# Ratio of azimuthal to cross-field electron current in a magnetron

**Problem.** In a planar magnetron the electrons drift around the racetrack and also cross the magnetic field on their way from the target to the anode.

(a) Derive the ratio of the two current densities when both an electric field and a density gradient are present.

(b) Find the ratio that corresponds to Bohm transport.

(c) Evaluate the transport in a model high-power impulse magnetron sputtering (HiPIMS) discharge with a titanium target, for a given ratio of 2.

## Premises and conventions

1. The electrons form a fluid of charge $-e$ (with $e>0$), particle mass $m$, density $n$ and mean velocity $\mathbf u$. The symbol $\mathbf J=-en\mathbf u$ denotes the electron current density, without any ion contribution.
2. The state is steady, and the inertial term $mn(\mathbf u\cdot\nabla)\mathbf u$ is omitted. For a pulsed discharge this premise is applied to an interval of constant current within the pulse.
3. The pressure is a scalar, $p=nk_BT$, with a uniform electron temperature $T$.
4. Momentum is lost to a background at rest through a friction force $-mn\mathbf u/\tau$ per unit volume. The effective momentum-transfer time $\tau$ includes every mechanism of momentum loss and is the same in all directions.
5. The discharge is axisymmetric, and the magnetic field $\mathbf B$ has no azimuthal component.

At each point take a right-handed orthonormal frame with $\hat{\mathbf z}$ along $\mathbf B$, $\hat{\mathbf y}$ azimuthal and $\hat{\mathbf x}=\hat{\mathbf y}\times\hat{\mathbf z}$. Choose the sense of $\hat{\mathbf y}$ so that $\hat{\mathbf x}$ points away from the target above the racetrack, where $\mathbf B$ is parallel to the target surface. Then $J_x$ is the cross-field current density and $J_y$ the azimuthal one.

The cyclotron frequency, the Hall parameter and the conductivity without magnetic field are the positive quantities

$$\omega_c=\frac{eB}{m},\qquad \beta=\omega_c\tau,\qquad \sigma_0=\frac{ne^2\tau}{m}=\frac{en\beta}{B}.$$

## (a) The current ratio

**Step 1. Momentum balance.** By premises 2 to 4, the electric, magnetic, pressure and friction forces on a unit volume add to zero:

$$0=-en\left(\mathbf E+\mathbf u\times\mathbf B\right)-\nabla p-\frac{mn}{\tau}\mathbf u. \tag{1}$$

**Step 2. One effective field.** Neither the electric force nor the pressure force contains $\mathbf u$. They can therefore be combined into a single force $-en\mathbf E^*$, where

$$\mathbf E^*=\mathbf E+\frac{\nabla p}{en}=\mathbf E+\frac{k_BT}{e}\nabla\ln n. \tag{2}$$

The second form uses the uniform temperature. In a steady state $\mathbf E=-\nabla\phi$, so with any constant reference density $n_0$,

$$\mathbf E^*=-\nabla\left(\phi-\frac{k_BT}{e}\ln\frac{n}{n_0}\right).$$

By axisymmetry neither $\phi$ nor $n$ varies with azimuth. Hence $E_y^*=0$, whatever the density profile in the other two directions.

**Step 3. Ohm's law.** Substituting $\mathbf u=-\mathbf J/(en)$ turns (1) into

$$0=-en\mathbf E^*+\mathbf J\times\mathbf B+\frac{m}{e\tau}\mathbf J.$$

Multiplication by $e\tau/m$ and rearrangement give

$$\mathbf J+\beta\,\mathbf J\times\hat{\mathbf z}=\sigma_0\mathbf E^*. \tag{3}$$

This equation is algebraic in $\mathbf J$. It contains no derivatives of the unit vectors, so it holds point by point even though the racetrack and the field lines are curved.

**Step 4. Components.** Since $\mathbf J\times\hat{\mathbf z}=(J_y,\,-J_x,\,0)$, the components of (3) are

$$J_x+\beta J_y=\sigma_0E_x^*, \tag{4}$$

$$J_y-\beta J_x=0, \tag{5}$$

and $J_z=\sigma_0E_z^*$. The motion along the magnetic field does not enter (4) or (5). Equation (5) gives $J_y=\beta J_x$, and inserting this in (4) gives $(1+\beta^2)J_x=\sigma_0E_x^*$. Therefore

$$J_x=\frac{en}{B}\,\frac{\beta}{1+\beta^2}\,E_x^*,\qquad J_y=\frac{en}{B}\,\frac{\beta^2}{1+\beta^2}\,E_x^*. \tag{6}$$

If $E_x^*=0$, the electric and pressure forces cancel and both currents vanish. Wherever $E_x^*\neq0$, division gives the result

$$\boxed{\frac{J_{\text{azimuthal}}}{J_{\text{cross}}}=\frac{J_y}{J_x}=\omega_c\tau} \tag{7}$$

Equation (5) shows the reason. No electric or pressure force acts around the racetrack, so the azimuthal friction must be balanced by the magnetic force on the cross-field flow: $mnu_y/\tau=enBu_x$.

**Step 5. Why the density gradient drops out.** The electric drift $\mathbf E\times\mathbf B/B^2$ and the electron diamagnetic drift $\nabla p\times\mathbf B/(enB^2)$ have the azimuthal components

$$u_E=-\frac{E_x}{B},\qquad u_D=-\frac{k_BT}{eB}\,\frac{\partial\ln n}{\partial x}.$$

By (2), their sum is $-E_x^*/B$. Dividing (6) by $-en$ then gives

$$u_x=\frac{\beta}{1+\beta^2}\,(u_E+u_D),\qquad u_y=\frac{\beta^2}{1+\beta^2}\,(u_E+u_D). \tag{8}$$

The electric and pressure forces enter both components through the same sum. At fixed $\beta$, a density gradient multiplies both velocities by the same factor and leaves their ratio unchanged.

For the signs, take an electric field that points toward the target ($E_x<0$) and a density that falls away from it. Then $u_E$ and $u_D$ are both positive. The electrons move away from the target and along $+\hat{\mathbf y}$, and both current densities are negative.

## (b) The ratio for Bohm transport

**Step 6. Transport coefficients.** Multiplying the first of equations (8) by $n$ gives the cross-field particle flux,

$$nu_x=-\mu_\perp nE_x-D_\perp\frac{\partial n}{\partial x},$$

with

$$\mu_\perp=\frac1B\,\frac{\beta}{1+\beta^2},\qquad D_\perp=\frac{k_BT}{e}\,\mu_\perp. \tag{9}$$

The current ratio thus fixes the cross-field mobility once $B$ is known, and the diffusion coefficient once $T$ is known as well.

**Step 7. Comparison with the Bohm coefficient.** Bohm transport is defined here by the coefficient

$$D_B=\frac{k_BT}{16\,eB}.$$

Dividing (9) by this gives

$$\frac{D_\perp}{D_B}=\frac{16\beta}{1+\beta^2}=\frac{16}{\beta+1/\beta}. \tag{10}$$

The condition $D_\perp=D_B$ is the quadratic equation $\beta^2-16\beta+1=0$, with the roots

$$\beta_\pm=8\pm\sqrt{63}.$$

Their product is 1, so one root lies on each side of $\beta=1$. For magnetised electrons, meaning $\beta>1$, the root is $\beta_+$ = 15.94.

For $\beta\gg1$, equation (10) tends to $16/\beta$. In this limit **Bohm transport corresponds to a current ratio of 16**. The root $\beta_+$ lies 0.39 percent below that value.

Because $\beta+1/\beta-2=(\beta-1)^2/\beta\geq0$, equation (10) has its maximum at $\beta=1$, where $D_\perp=8D_B$. On the magnetised branch, a smaller current ratio means faster cross-field transport at the same $B$ and $T$.

How far from Bohm transport is a discharge with a given current ratio? The plot shows $D_\perp/D_B$ from (10), which depends on $\beta$ alone and exceeds 1 between the roots $\beta_-$ = 0.063 and $\beta_+$ = 15.94. The limit $16/\beta$ is nearly exact at $\beta_+$, but at the ratio of 2 given for part (c) it yields 8.0, whereas the full result is 6.4.

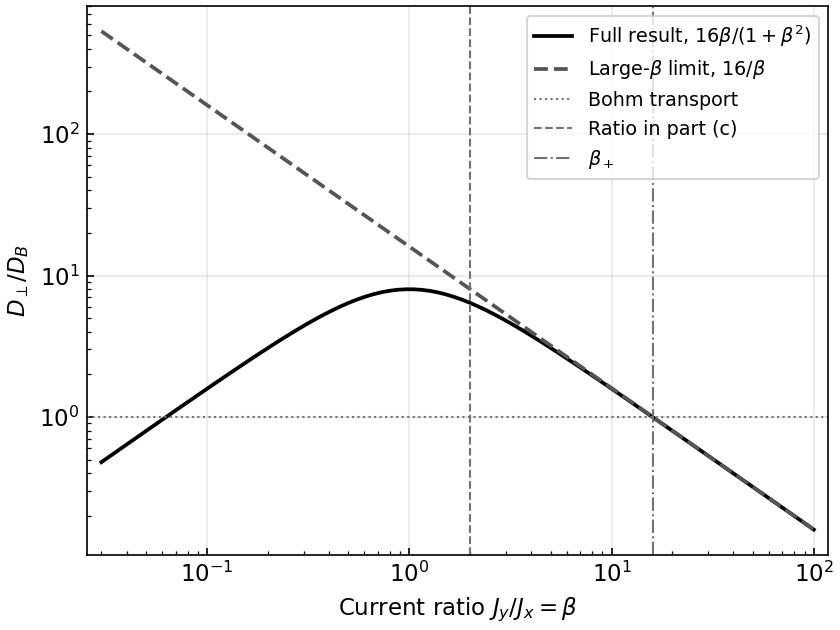

**Step 8. The role of isotropic friction.** To see which conclusions depend on the isotropy in premise 4, allow different times $\tau_x$ and $\tau_y$ in the two directions. Put $\beta_x=\omega_c\tau_x$ and $\beta_y=\omega_c\tau_y$. The components of the force balance, divided by $B$, become

$$\frac{J_x}{\beta_x}+J_y=\frac{en}{B}E_x^*,\qquad \frac{J_y}{\beta_y}-J_x=0.$$

Eliminating $J_y$ and reading off the diffusion coefficient as in Step 6 gives

$$\frac{J_y}{J_x}=\beta_y,\qquad \frac{D_\perp}{D_B}=\frac{16}{\beta_y+1/\beta_x}. \tag{11}$$

The current ratio therefore determines the azimuthal momentum-transfer time. Equal times reproduce (10). For purely azimuthal friction, $\beta_x\to\infty$, the coefficient is $D_\perp=16D_B/\beta_y$, and Bohm transport corresponds to a ratio of 16 without any expansion.

## (c) Numerical illustration

Consider a point above the racetrack of a model HiPIMS discharge with a titanium target, and let premises 1 to 5 hold there. The reading given for the exercise is $J_y/J_x$ = 2. The following local parameters are assumed, so the results describe this model.

| Assumed parameter | Value |
|---|---|
| Magnetic field $B$ | 50 mT |
| Electron temperature $k_BT$ | 4 eV |
| Electron density $n$ | 10¹⁹ m⁻³ |
| Electric field toward the target, $-E_x$ | 600 V/m |
| Density decay length $L$, with $\partial\ln n/\partial x=-1/L$ | 10 mm |

**Momentum-transfer time.** The cyclotron frequency is $\omega_c$ = 8.79 × 10⁹ s⁻¹. By (7), $\beta$ = 2, so $\tau=\beta/\omega_c$ = 0.227 ns. This value uses the ratio and the magnetic field, and requires no knowledge of $n$, $T$, $E_x$ or $L$.

**Driving field.** The pressure term contributes $k_BT/(eL)$ = 400 V/m in the same direction as the electric field. By (2), $-E_x^*$ = 1000 V/m. The two drifts are $u_E$ = 12 km/s and $u_D$ = 8 km/s. Equation (8) then gives $u_x$ = 8 km/s and $u_y$ = 16 km/s.

**Current densities.** Equation (6) is linear in $E_x^*$, so the contributions of the two forces can be listed separately.

| Driving force | $-J_x$ (A/cm²) | $-J_y$ (A/cm²) | $J_y/J_x$ |
|---|---|---|---|
| Electric | 0.769 | 1.54 | 2 |
| Pressure | 0.513 | 1.03 | 2 |
| Both | 1.28 | 2.56 | 2 |

The pressure force drives 40 percent of each current and leaves the ratio unchanged.

**Comparison with Bohm transport.** Equation (9) gives $\mu_\perp$ = 8 m²/(V s) and $D_\perp$ = 32 m²/s, whereas $D_B$ = 5 m²/s.

With the same local parameters and $\beta=\beta_+$, the current densities would be $-J_x$ = 0.200 A/cm² and $-J_y$ = 3.19 A/cm². The model's azimuthal current is 0.803 times this Bohm value, so the low ratio arises mainly from the larger cross-field current. With isotropic friction, a ratio of 2 means a cross-field electron current and a diffusion coefficient 6.4 times those of Bohm transport.